# Radiative temperature and cooling law of a free-standing pellicle

## Conventions

**The film.** The pellicle is a plane film of thickness $d$, density $\rho$ and specific heat $c_p$, with one temperature $T$ throughout. Its heat capacity per unit area, $C=\rho c_p d$, is constant. It stands in vacuum, exchanges no heat with its frame, and faces black walls at temperature $T_0$ on both sides. Time is $t$, the speed of light is $c$, and $\sigma$ is the Stefan–Boltzmann constant.

**The flux.** $q$ is the absorbed EUV power per unit area of film, that is, the incident flux times the EUV absorptance. It is constant during exposure, and all of it becomes heat.

**The emissivity.** $\varepsilon$ refers to one face and to thermal radiation, so it is a separate parameter from the EUV absorptance. The film is gray: over the thermal spectrum its absorption is the same for both faces and is independent of frequency, direction, polarisation and temperature.

**The result to be derived.** Under exposure the steady temperature $T_s$ obeys

$$T_s^4=T_0^4+\frac{q}{2\varepsilon\sigma}. \tag{1}$$

If the exposure stops at $t=0$ with the film at $T_i$, then as long as $T^4\gg T_0^4$

$$\frac{1}{T^3}=\frac{1}{T_i^3}+\frac{6\varepsilon\sigma t}{\rho c_p d}. \tag{2}$$

## Route 1: thermodynamics and a heat balance

**What the walls deliver.** By the Stefan–Boltzmann law, black walls send the flux $\sigma T_0^4$ onto each face. The film absorbs a fraction $A$ of it. The reflected and transmitted parts end on the walls and do not return, so the argument holds for a partly transparent film.

**Why one coefficient serves for emission and absorption.** Each face emits $\varepsilon\sigma T^4$, which defines $\varepsilon$, and this emission is taken to be independent of the state of the walls. Set $q=0$ and bring the walls to the temperature of the film. The second law forbids a net heat flow, so $\varepsilon\sigma T^4=A\sigma T^4$ and $\varepsilon=A$, which is Kirchhoff's law. For a gray film $A$ does not depend on the incident spectrum, so the equality persists when $T_0\ne T$.

**Where the factor 2 enters.** A unit area of film absorbs $q$ once but radiates through two faces. The first law gives

$$C\frac{dT}{dt}=q-2\varepsilon\sigma\left(T^4-T_0^4\right). \tag{3}$$

Setting the left side to zero yields Eq. (1).

**Why the film settles there.** With Eq. (1), the right side of Eq. (3) becomes $-2\varepsilon\sigma(T^4-T_s^4)$. It is positive below $T_s$ and negative above, so the film approaches $T_s$ from either side. A small deviation $\delta=T-T_s$ obeys $C\,d\delta/dt=-8\varepsilon\sigma T_s^3\,\delta$ and decays with the time constant

$$\tau=\frac{C}{8\varepsilon\sigma T_s^3}.$$

**Cooling with the walls kept.** Put $q=0$ in Eq. (3) and separate the variables. The time to fall from $T_i$ to $T>T_0$ is

$$t=\frac{C}{2\varepsilon\sigma}\int_T^{T_i}\frac{dT'}{T'^4-T_0^4}. \tag{4}$$

The substitution $u=T_0/T'$ turns the integral into $T_0^{-3}\int u^2\,du/(1-u^4)$, taken from $T_0/T_i$ to $T_0/T$. The partial fractions

$$\frac{u^2}{1-u^4}=\frac12\left(\frac{1}{1-u^2}-\frac{1}{1+u^2}\right)$$

then give

$$t=\frac{C}{4\varepsilon\sigma T_0^3}\left[G\!\left(\frac{T_0}{T}\right)-G\!\left(\frac{T_0}{T_i}\right)\right],\qquad G(u)=\operatorname{artanh}u-\arctan u. \tag{5}$$

**How the wall temperature drops out.** In the difference of the two series the linear terms cancel, leaving $G(u)=2(u^3/3+u^7/7+\dots)$. The cubic term carries a factor $T_0^3$ that cancels the one in the prefactor. Keeping this term gives the time

$$t_3=\frac{C}{6\varepsilon\sigma}\left(\frac{1}{T^3}-\frac{1}{T_i^3}\right),$$

which is Eq. (2) solved for the time.

**What "well above the wall temperature" means.** The time $t_3$ is Eq. (4) with its integrand multiplied by $1-(T_0/T')^4$. The relative shortfall $1-t_3/t$ is therefore a weighted mean of $(T_0/T')^4$ over the cooling interval, and

$$\left(\frac{T_0}{T_i}\right)^4<1-\frac{t_3}{t}<\left(\frac{T_0}{T}\right)^4. \tag{6}$$

Equation (2) thus underestimates the cooling time, by less than one part in 16 for $T\ge2T_0$.

## Route 2: counting photons

**One mode, one encounter.** Let a field mode of angular frequency $\omega$ arrive at the film with a mean of $n$ photons. To first order in the coupling, the film removes $an$ photons and adds $b(n+1)$, where the 1 represents spontaneous emission. Both processes connect the same pairs of film levels, separated by $\hbar\omega$, through matrix elements of equal modulus. With the levels in a Boltzmann distribution,

$$\frac{b}{a}=e^{-\hbar\omega/k_BT}.$$

**What the emissivity means here.** The part of the change that is proportional to $n$ is $-(a-b)n$, so this route defines $\varepsilon=a-b$, the net fraction removed from a beam. Solving the two relations for $b$ gives $b=\varepsilon\,n_T$, where $n_T=1/(e^{\hbar\omega/k_BT}-1)$ is the Bose function. Modes arriving from the walls have $n=n_{T_0}$ and gain

$$\Delta n=b(n+1)-an=\varepsilon\left(n_T-n_{T_0}\right).$$

Elastic reflection and transmission move photons between modes of equal frequency and leave no energy in the film.

**How many modes arrive.** Free space holds $\omega^2d\omega/(\pi^2c^3)$ modes per unit volume, both polarisations included. A mode travelling at angle $\theta$ to the film normal crosses the film plane with normal speed $c|\cos\theta|$. The mean of $|\cos\theta|$ over the whole sphere is $1/2$, so $\omega^2d\omega/(2\pi^2c^2)$ modes arrive per unit area and time. The whole sphere covers both faces.

**The steady state.** Each photon gained by the field carries away $\hbar\omega$, and in the steady state the sum over modes equals the absorbed flux:

$$q=\int_0^\infty \varepsilon\,\frac{\hbar\omega^3}{2\pi^2c^2}\left(n_T-n_{T_0}\right)d\omega=P(T)-P(T_0). \tag{7}$$

Here $P(T)$ is the term containing $n_T$. With $x=\hbar\omega/k_BT$, expand $1/(e^x-1)=\sum_{j\ge1}e^{-jx}$ and integrate term by term:

$$\int_0^\infty\frac{x^3\,dx}{e^x-1}=6\zeta(4)=\frac{\pi^4}{15},\qquad \int_0^\infty\frac{x^2\,dx}{e^x-1}=2\zeta(3),$$

where $\zeta$ is the Riemann zeta function. The first integral gives

$$P(T)=\frac{\varepsilon\pi^2(k_BT)^4}{30\hbar^3c^2}=2\varepsilon\sigma T^4,\qquad \sigma=\frac{\pi^2k_B^4}{60\hbar^3c^2}.$$

Equation (7) is now Eq. (1), with $\sigma$ obtained from the count of modes.

**What one photon takes.** For the cooling, let the arriving modes be empty, which drops an absorbed power equal to $(T_0/T)^4$ times the emitted one. The second integral gives the number of photons emitted per unit area and time,

$$\Gamma(T)=\frac{\varepsilon\zeta(3)(k_BT)^3}{\pi^2c^2\hbar^3}.$$

Their mean energy is $P/\Gamma=\gamma k_BT$, with $\gamma=\pi^4/[30\zeta(3)]$, which equals 2.701.

**Temperature against photon count.** Let $N$ be the number of photons emitted per unit area since the exposure stopped. Emitting $dN$ more changes the temperature by $C\,dT=-\gamma k_BT\,dN$. Equal batches of photons therefore lower $T$ by equal factors:

$$T=T_i\,e^{-N/N_*},\qquad N_*=\frac{C}{\gamma k_B}. \tag{8}$$

**Time as a sum of waiting times.** Since $\Gamma\propto T^3$, the rate falls as $\Gamma_i e^{-3N/N_*}$, with $\Gamma_i=\Gamma(T_i)$. A batch $dN$ takes the time $dN/\Gamma$, and the sum over batches is

$$t=\int_0^N\frac{e^{3N'/N_*}}{\Gamma_i}\,dN'=t_c\left(e^{3N/N_*}-1\right),\qquad t_c=\frac{N_*}{3\Gamma_i}.$$

By Eq. (8) the exponential is $(T_i/T)^3$. Also $\gamma k_B\Gamma_i=P(T_i)/T_i=2\varepsilon\sigma T_i^3$, so

$$T=T_i\left(1+\frac{t}{t_c}\right)^{-1/3},\qquad t_c=\frac{C}{6\varepsilon\sigma T_i^3}. \tag{9}$$

This is Eq. (2). Under this law the first halving of the temperature takes $7t_c$, and each further halving takes 8 times as long as the one before. For $T_i=T_s$, $t_c=4\tau/3$.

## A model pellicle

**Parameters.** Take a film 50 nm thick, with an assumed emissivity of 0.01 and an assumed volumetric heat capacity $\rho c_p$ of 2 J/(cm³ K). It absorbs 0.1 W/cm² between walls at 300 K. The numbers that follow belong to this model.

The time $t$ since the exposure stopped runs along the logarithmic axis of the figure, which shows this film cooling from $T_i=T_s$ according to Eqs. (2) and (5). The two curves nearly coincide down to $2T_0$, where Eq. (2) underestimates the time by 3.4%. Below that they separate: Eq. (5) levels off at the wall temperature of 300 K, while Eq. (2), which omits the radiation absorbed from the walls, falls through it at 1.06 s.

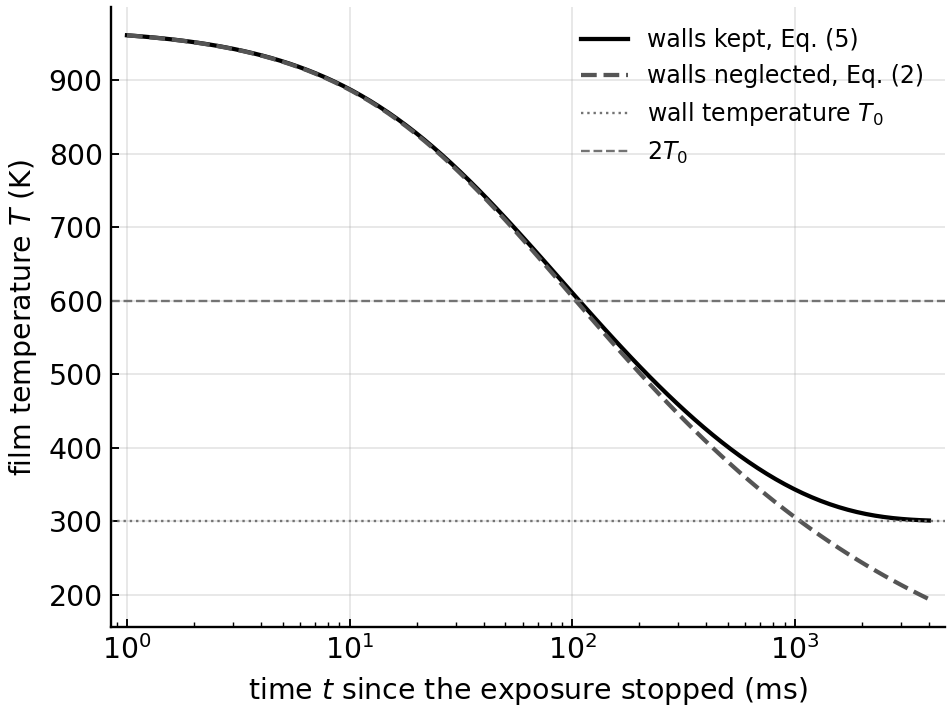

**Temperature and time scales.** Equation (1) gives a steady temperature of 971 K, with $\tau$ equal to 24.1 ms. For cooling from that temperature, $t_c$ is 32.1 ms and the times are as follows.

| Temperature reached (K) | Time from Eq. (2) (ms) | Time from Eq. (5) (ms) | Shortfall (%) | Upper bound, Eq. (6) (%) |
|---|---|---|---|---|
| 800 | 25.3 | 25.7 | 1.4 | 1.98 |
| 600 | 104 | 108 | 3.4 | 6.25 |
| 400 | 427 | 506 | 16 | 31.6 |

## What each route assumes

**Shared premises.** Both routes use energy conservation, a gray film with two equal faces, black walls, a uniform temperature and no heat path other than radiation. Constant $C$ is needed for Eq. (2) and does not enter Eq. (1). At fixed $q$ and $\varepsilon$, the steady temperature is therefore independent of thickness, while $\tau$ and $t_c$ are proportional to it.

**Route 1.** It takes the Stefan–Boltzmann law, including the value of $\sigma$, as given and obtains $\varepsilon=A$ from the second law. It uses no microscopic model and holds for any $0<\varepsilon\le1$. It keeps the walls during cooling, so it supplies Eq. (5) and the bound (6).

**Route 2.** It takes the density of modes, the photon factors $n$ and $n+1$, and thermal populations in film and walls as given, and derives the fourth-power law from them. Its first-order treatment of an encounter presupposes $\varepsilon\ll1$. Its cooling law presupposes empty arriving modes and replaces the random photon count by its mean, which requires many photons from the area considered. In the model $N_*$ is 2.68 × 10¹⁵ per mm².

**What grayness fixes.** Equation (7) holds mode by mode, so it admits a frequency-dependent $\varepsilon$. Let $\varepsilon\propto\omega^p$ across the emitting spectrum, with $p\ge0$ and no dependence on temperature. The substitution $x=\hbar\omega/k_BT$ then gives $P=KT^{4+p}$ with a constant $K$, and $C\,dT/dt=-P$ integrates to

$$T^{-(3+p)}=T_i^{-(3+p)}+\frac{(3+p)Kt}{C}.$$

The exponents 4 and 3 in Eqs. (1) and (2) are the case $p=0$.

**What uniform temperature requires.** Give the model film an assumed conductivity $\kappa$ of 130 W/(m K). For heat deposited evenly through the thickness and removed only at the faces, the steady conduction equation $\kappa\,d^2T/dz^2=-q/d$ has a parabolic solution in the depth $z$. The mid-plane is then hotter than the faces by $qd/(8\kappa)$, which is 4.8 × 10⁻⁸ K in the model.

Along the film, a small steady deviation obeys $\kappa d\,\partial_y^2\delta=8\varepsilon\sigma T_s^3\,\delta$. It decays with distance $y$ as $e^{-y/\ell}$, where

$$\ell=\sqrt{\frac{\kappa d}{8\varepsilon\sigma T_s^3}}.$$

In the model $\ell$ is 1.25 mm. Equation (1) describes the parts of an evenly lit film that lie many lengths $\ell$ from the frame and from the edge of the illuminated area.